\section*{Margin comments on the gap limit of the Fresnel propagator}

\paragraph{The line under comment.}
A mask component of spatial frequency $f$ crosses a gap $g$ at wavelength $\lambda$. The first phase neglected by the Fresnel transfer function has the magnitude
\begin{equation}
\delta_1=\frac{\pi\lambda^3 g f^4}{4},
\label{first}
\end{equation}
and $\delta_1<\varepsilon$ requires
\begin{equation}
g<\frac{4\varepsilon}{\pi\lambda^3 f^4}.
\label{limit}
\end{equation}
The comments derive this line, find the total phase error behind its first term, and carry the result from one component to a mask spectrum and its image.

\paragraph{Conventions.}
The field is scalar and monochromatic with time factor $e^{-i\omega t}$. It travels towards $+z$ through a uniform lossless gap, and $\lambda$ is the wavelength in that gap. The mask lies at $z=0$ and is uniform along $y$. The field is expanded as $U(x,z)=\int \hat U(f,z)\,e^{2\pi i f x}\,df$. Phases and the tolerance $\varepsilon>0$ are in radians. Two abbreviations recur: $s=\lambda |f|$ and, for $s<1$, $C=\sqrt{1-s^2}$, which is the cosine of the angle between the component's direction and the $z$ axis.

\subsection*{Comment 1, beside ``each component acquires a phase''}

\textbf{Problem.} Find the factor $H(f)$ by which the gap multiplies $\hat U(f,0)$, both for $|f|<1/\lambda$ and for $|f|>1/\lambda$. No wave arrives from beyond the gap.

\textbf{Solution.} The field obeys the Helmholtz equation $\partial_x^2U+\partial_z^2U+(2\pi/\lambda)^2U=0$. Inserting the expansion turns $\partial_x^2$ into $-(2\pi f)^2$, so each component satisfies
\begin{equation}
\frac{d^2\hat U}{dz^2}+4\pi^2\left(\frac1{\lambda^2}-f^2\right)\hat U=0 .
\end{equation}
For $|f|<1/\lambda$ the two solutions are waves travelling towards $+z$ and $-z$. The second is absent by the premise, and the chosen time factor gives the first a positive exponent:
\begin{equation}
H(f)=e^{i\Phi(f)},\qquad \Phi(f)=\frac{2\pi g}{\lambda}\sqrt{1-\lambda^2f^2}.
\label{full}
\end{equation}
For $|f|>1/\lambda$ the solutions are real exponentials. The growing one is excluded because nothing beyond the gap feeds it, which leaves
\begin{equation}
H(f)=e^{-\kappa g},\qquad \kappa=2\pi\sqrt{f^2-\frac1{\lambda^2}} .
\label{evan}
\end{equation}
A phase error therefore has a meaning for $|f|<1/\lambda$. Beyond that frequency the gap changes the modulus and leaves the phase alone.

\subsection*{Comment 2, beside ``the Fresnel transfer function''}

\textbf{Problem.} In position space the Fresnel propagator is a convolution with
\begin{equation}
h(x)=\frac{e^{2\pi i g/\lambda}}{\sqrt{i\lambda g}}\,
\exp\left(\frac{i\pi x^2}{\lambda g}\right).
\label{kernel}
\end{equation}
Show that its transform is what remains of $H$ when the square root in (\ref{full}) is cut after its quadratic term.

\textbf{Solution.} The integrand does not decay, so give it a damping factor $e^{-\eta x^2}$ with $\eta>0$ and let $\eta\to0$ at the end. With $a=\eta-i\pi/(\lambda g)$, whose real part is positive, completing the square gives
\begin{equation}
\int_{-\infty}^{\infty}e^{-ax^2-2\pi i f x}\,dx
=\sqrt{\frac{\pi}{a}}\;e^{-\pi^2f^2/a},
\end{equation}
with the principal root. In the limit $\pi/a\to i\lambda g$. The root cancels the prefactor of (\ref{kernel}), and the exponent becomes $-i\pi\lambda g f^2$. Hence
\begin{equation}
H_F(f)=e^{i\Phi_F(f)},\qquad
\Phi_F(f)=\frac{2\pi g}{\lambda}\left(1-\frac{\lambda^2f^2}{2}\right).
\label{fres}
\end{equation}
The bracket is the expansion of $\sqrt{1-\lambda^2f^2}$ through second order. Convolution with $h$ and multiplication by $H_F$ are thus one approximation with one error. Note that $|H_F|=1$ at every frequency, including those where (\ref{evan}) prescribes decay.

\subsection*{Comment 3, beside ``the next term is small''}

\textbf{Problem.} Find the first term of $\Phi-\Phi_F$ with its sign. Then show that a small ratio of this term to the quadratic one does not make the phase error small.

\textbf{Solution.} For $s<1$ the binomial series reads
\begin{equation}
\sqrt{1-s^2}=1-\frac{s^2}{2}-\frac{s^4}{8}-\frac{s^6}{16}-\dots
\end{equation}
The first two terms belong to $\Phi_F$. The third, multiplied by $2\pi g/\lambda$, is
\begin{equation}
-\frac{2\pi g}{\lambda}\,\frac{\lambda^4f^4}{8}
=-\frac{\pi\lambda^3 g f^4}{4}=-\delta_1 .
\end{equation}
This is (\ref{first}). The minus sign says that the full phase lies below the Fresnel phase. Solving $\delta_1<\varepsilon$ for $g$ gives (\ref{limit}).

The quadratic term contributes a phase of magnitude $\pi\lambda g f^2$. The ratio of the two terms is
\begin{equation}
\frac{\delta_1}{\pi\lambda g f^2}=\frac{\lambda^2f^2}{4},
\label{ratio}
\end{equation}
in which the gap has cancelled. At fixed $f\neq0$ the ratio stays put while $\delta_1$ grows in proportion to $g$ without limit. What enters the propagator is $e^{i\Phi}$, so the neglected phase must be compared with one radian, not with the phase that was kept.

\subsection*{Comment 4, beside ``the gap must be large enough''}

\textbf{Problem.} The position-space derivation expands the distance $\sqrt{g^2+x^2}$ and asks for a gap that is \emph{large}. The limit (\ref{limit}) asks for a gap that is \emph{small}. Reconcile the two demands for a component of frequency $f$.

\textbf{Solution.} The distance expands as
\begin{equation}
\sqrt{g^2+x^2}=g+\frac{x^2}{2g}-\frac{x^4}{8g^3}+\dots
\end{equation}
The first neglected phase of the kernel has magnitude $\pi x^4/(4\lambda g^3)$. Keeping it below $\varepsilon$ at a fixed lateral distance $x$ gives
\begin{equation}
g^3>\frac{\pi x^4}{4\lambda\varepsilon}.
\label{space}
\end{equation}
For a component of frequency $f$, however, $x$ is not fixed. The transform of (\ref{kernel}) contains the phase $\pi x^2/(\lambda g)-2\pi f x$, which is stationary where
\begin{equation}
\frac{2\pi x}{\lambda g}-2\pi f=0,\qquad x=\lambda g f .
\end{equation}
This is the lateral shift of the component across the gap in the Fresnel description, and it grows with $g$. Substituting it turns the kernel's neglected phase into
\begin{equation}
\frac{\pi(\lambda g f)^4}{4\lambda g^3}=\frac{\pi\lambda^3 g f^4}{4}=\delta_1 ,
\end{equation}
and (\ref{space}) turns into (\ref{limit}). The demands differ in what is held constant. At fixed $x$ a longer gap makes the ray less oblique. At fixed $f$ the obliquity is set by the mask, and a longer gap accumulates more error.

\subsection*{Comment 5, beside ``hence the error is below the tolerance''}

\textbf{Problem.} Inequality (\ref{limit}) restrains the first neglected term. Find the total phase error $\delta=\Phi_F-\Phi$ for $0<s<1$, the gap that keeps it within $\varepsilon$, and the smallest period allowed at a given gap.

\textbf{Solution.} Since $s^2=1-C^2$,
\begin{equation}
1-\frac{s^2}{2}-C=\frac{1+C^2-2C}{2}=\frac{(1-C)^2}{2}.
\end{equation}
Multiplication by $2\pi g/\lambda$ sums the whole series:
\begin{equation}
\delta=\frac{\pi g}{\lambda}(1-C)^2=\frac{\pi\lambda^3 g f^4}{(1+C)^2}.
\label{total}
\end{equation}
The second form uses $1-C=s^2/(1+C)$. Because $0<C<1$, the denominator lies between 1 and 4, so
\begin{equation}
\delta_1<\delta<4\delta_1 .
\end{equation}
The first term underestimates the error, and (\ref{limit}) is necessary for $\delta\le\varepsilon$ but not sufficient. The condition that is both follows from (\ref{total}):
\begin{equation}
g\le\frac{\varepsilon\,(1+C)^2}{\pi\lambda^3f^4}.
\label{strict}
\end{equation}
It passes into the bound of (\ref{limit}) as $C\to1$, that is, for $\lambda |f|\to0$.

For a given gap, $\delta\le\varepsilon$ means $1-C\le q$ with $q=\sqrt{\varepsilon\lambda/(\pi g)}$. If $q<1$, then $C\ge1-q$ and $\lambda^2f^2\le1-(1-q)^2=q(2-q)$. A component of period $P=1/|f|$ therefore meets the tolerance when
\begin{equation}
P\ge\frac{\lambda}{\sqrt{q(2-q)}} .
\label{period}
\end{equation}

\subsection*{Comment 6, beside ``for the mask spectrum''}

\textbf{Problem.} A periodic mask sends out orders of amplitude $t_n$ at $f_n=n/p$. Let the orders kept be those with $|f_n|\le f_m<1/\lambda$. Bound the relative root-mean-square error of the Fresnel field over one period, and explain why orders beyond $1/\lambda$ need separate treatment.

\textbf{Solution.} By Parseval's theorem the mean square of a periodic field is the sum of its squared order moduli. Since $|H|=1$ for the orders kept, the relative error $E$ obeys
\begin{equation}
E^2=\frac{\sum_n|t_n|^2\,|H(f_n)-H_F(f_n)|^2}{\sum_n|t_n|^2}.
\label{rms}
\end{equation}
Two unit phasors separated by the angle $\delta$ are a chord apart:
\begin{equation}
|H-H_F|=2\left|\sin\frac{\delta}{2}\right|\le\delta .
\label{chord}
\end{equation}
As $|f|$ rises, $C$ falls and $\delta$ in (\ref{total}) rises. The largest phase error is thus $\delta_m=\delta(f_m)$, and
\begin{equation}
E\le\delta_m .
\label{bound}
\end{equation}
If $\delta_m\le\pi$, the chord also rises with $|f|$, which sharpens the bound to $E\le2\sin(\delta_m/2)$. Condition (\ref{strict}), evaluated at the highest frequency kept, therefore guarantees $E\le\varepsilon$ for every choice of the amplitudes $t_n$.

For $|f|>1/\lambda$ the moduli differ, and the triangle inequality gives $|H-H_F|\ge1-e^{-\kappa g}$. This lower bound rises towards 1 with the gap, so for $\kappa g\gg1$ the Fresnel factor fails there whatever its phase. The remedy in that case is to set the Fresnel factor of the order to zero. The error left in such an order is its true remainder $e^{-\kappa g}|t_n|$.

\subsection*{Comment 7, beside ``a phase does not matter for intensity''}

\textbf{Problem.} Orders $0$ and $\pm1$ with real amplitudes $t_0$ and $t_1=t_{-1}$ cross the gap. Show how $\delta$ enters the intensity.

\textbf{Solution.} Take out the phase $2\pi g/\lambda$ of the zero order, which $\Phi$ and $\Phi_F$ share. With $f=1/p$, the first orders keep the relative phase $-\theta$, where
\begin{equation}
\theta=\theta_F+\delta,\qquad \theta_F=\frac{\pi\lambda g}{p^2}.
\end{equation}
The field is $t_0+2t_1e^{-i\theta}\cos(2\pi x/p)$, and its squared modulus is
\begin{equation}
I(x)=t_0^2+2t_1^2+4t_0t_1\cos\theta\,\cos\frac{2\pi x}{p}
+2t_1^2\cos\frac{4\pi x}{p}.
\label{image}
\end{equation}
The component with the period of the mask carries the factor $\cos\theta$. The Fresnel propagator replaces it by $\cos\theta_F$, and
\begin{equation}
|\cos\theta-\cos\theta_F|
=2\left|\sin\left(\theta_F+\frac{\delta}{2}\right)\sin\frac{\delta}{2}\right|\le\delta .
\end{equation}
The tolerance on the phase is thus also a tolerance on this factor. The component of period $p/2$ comes from the two first orders, whose phase errors are equal, and it is unchanged.

\subsection*{Comment 8, beside ``for typical proximity gaps''}

\textbf{Problem.} A mask of period 1 $\mu$m is printed at 365 nm across a gap of 10 $\mu$m with refractive index 1. The mask is thin, its openings fill half the period, and a plane wave of unit amplitude meets it at normal incidence. The field directly behind it is 1 in the openings and 0 elsewhere. Does the Fresnel propagator meet a phase tolerance of 0.1 rad, and what does it do to the image?

\textbf{Solution.} \emph{Orders.} With $x=0$ at the centre of an opening, the amplitudes are $t_0=1/2$ and $t_n=\sin(n\pi/2)/(n\pi)$ otherwise. Thus $t_{\pm1}=1/\pi$, and the second orders vanish. For the first orders $\lambda/p=0.365$, so they propagate. For the third orders $3\lambda/p=1.09$, which exceeds 1. They decay by the factor $e^{-\kappa g}$ with $\kappa g=76.8$, and higher orders decay faster. The Fresnel factor is set to zero for all of them, as in Comment 6, and the image is computed from orders $0$ and $\pm1$.

\emph{Phase error.} At $f=1/p$, equation (\ref{first}) gives $\delta_1=0.382$ rad. The total from (\ref{total}) is $\delta=0.410$ rad, larger by the factor 1.07. Both exceed the tolerance. The ratio (\ref{ratio}) is 0.0333, which shows on numbers that it cannot stand in for the phase itself.

\emph{Gap limit.} Inequality (\ref{limit}) demands a gap below 2.62 $\mu$m, and the stricter (\ref{strict}) a gap of at most 2.44 $\mu$m. At the first of these values the total phase error would be 0.107 rad, above the tolerance. The gap of 10 $\mu$m violates both limits. If the gap is to stay, (\ref{period}) allows a first-order component of period 1.41 $\mu$m or more, and the mask period lies below that.

The limit (\ref{limit}) from the first neglected term allows a larger gap than the limit (\ref{strict}) from the total phase error, by a factor that is largest for periods near the wavelength and falls towards 1 for longer ones. Both limits are plotted against the period of the component, with the wavelength fixed at 365 nm and the tolerance at 0.1 rad. The horizontal line marks the gap of 10 $\mu$m, which lies above both curves at the mask period of 1 $\mu$m.

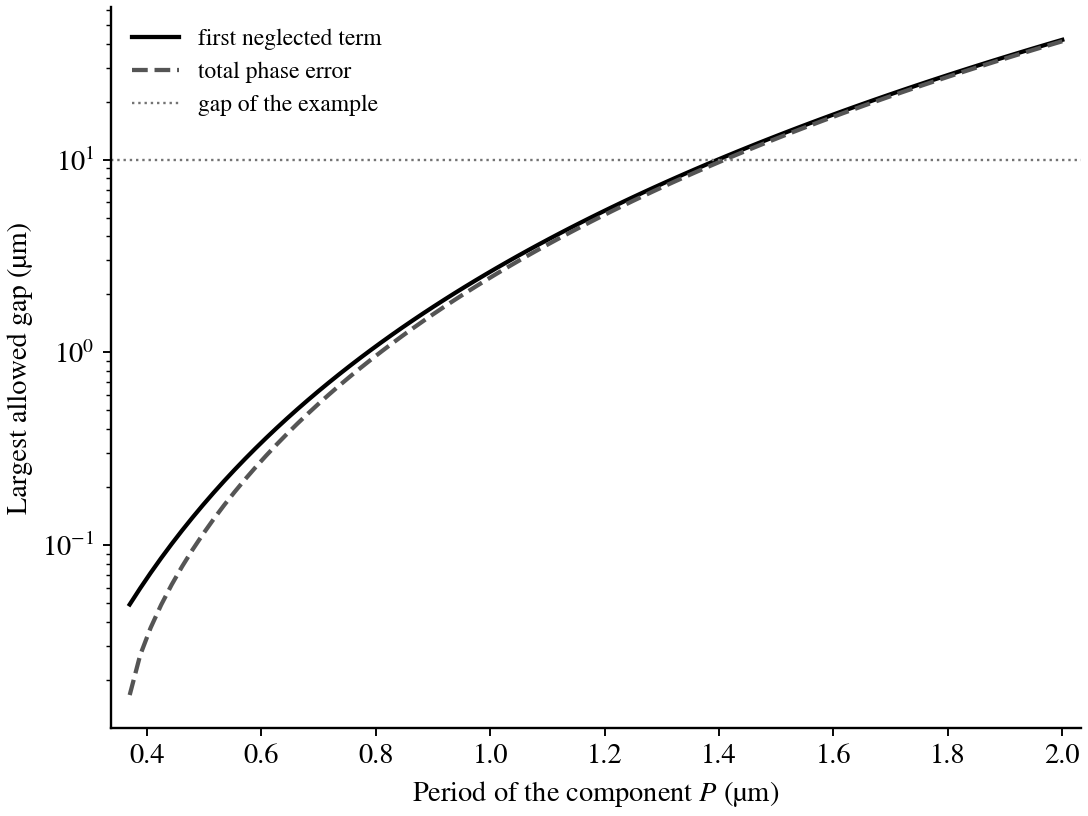

\emph{Field and image.} The bound of Comment 6 is $2\sin(\delta/2)=0.407$. The zero order has no phase error and dilutes the actual value, which from (\ref{rms}) is
\begin{equation}
E=2\sin\frac{\delta}{2}\,\sqrt{\frac{2/\pi^2}{1/4+2/\pi^2}}=0.272.
\end{equation}
In the image (\ref{image}) the component with the mask period carries $\cos\theta=0.771$, whereas the Fresnel propagator gives $\cos\theta_F=0.454$. It understates that modulation by the factor 0.589. For this mask and gap the Fresnel propagator does not meet the tolerance.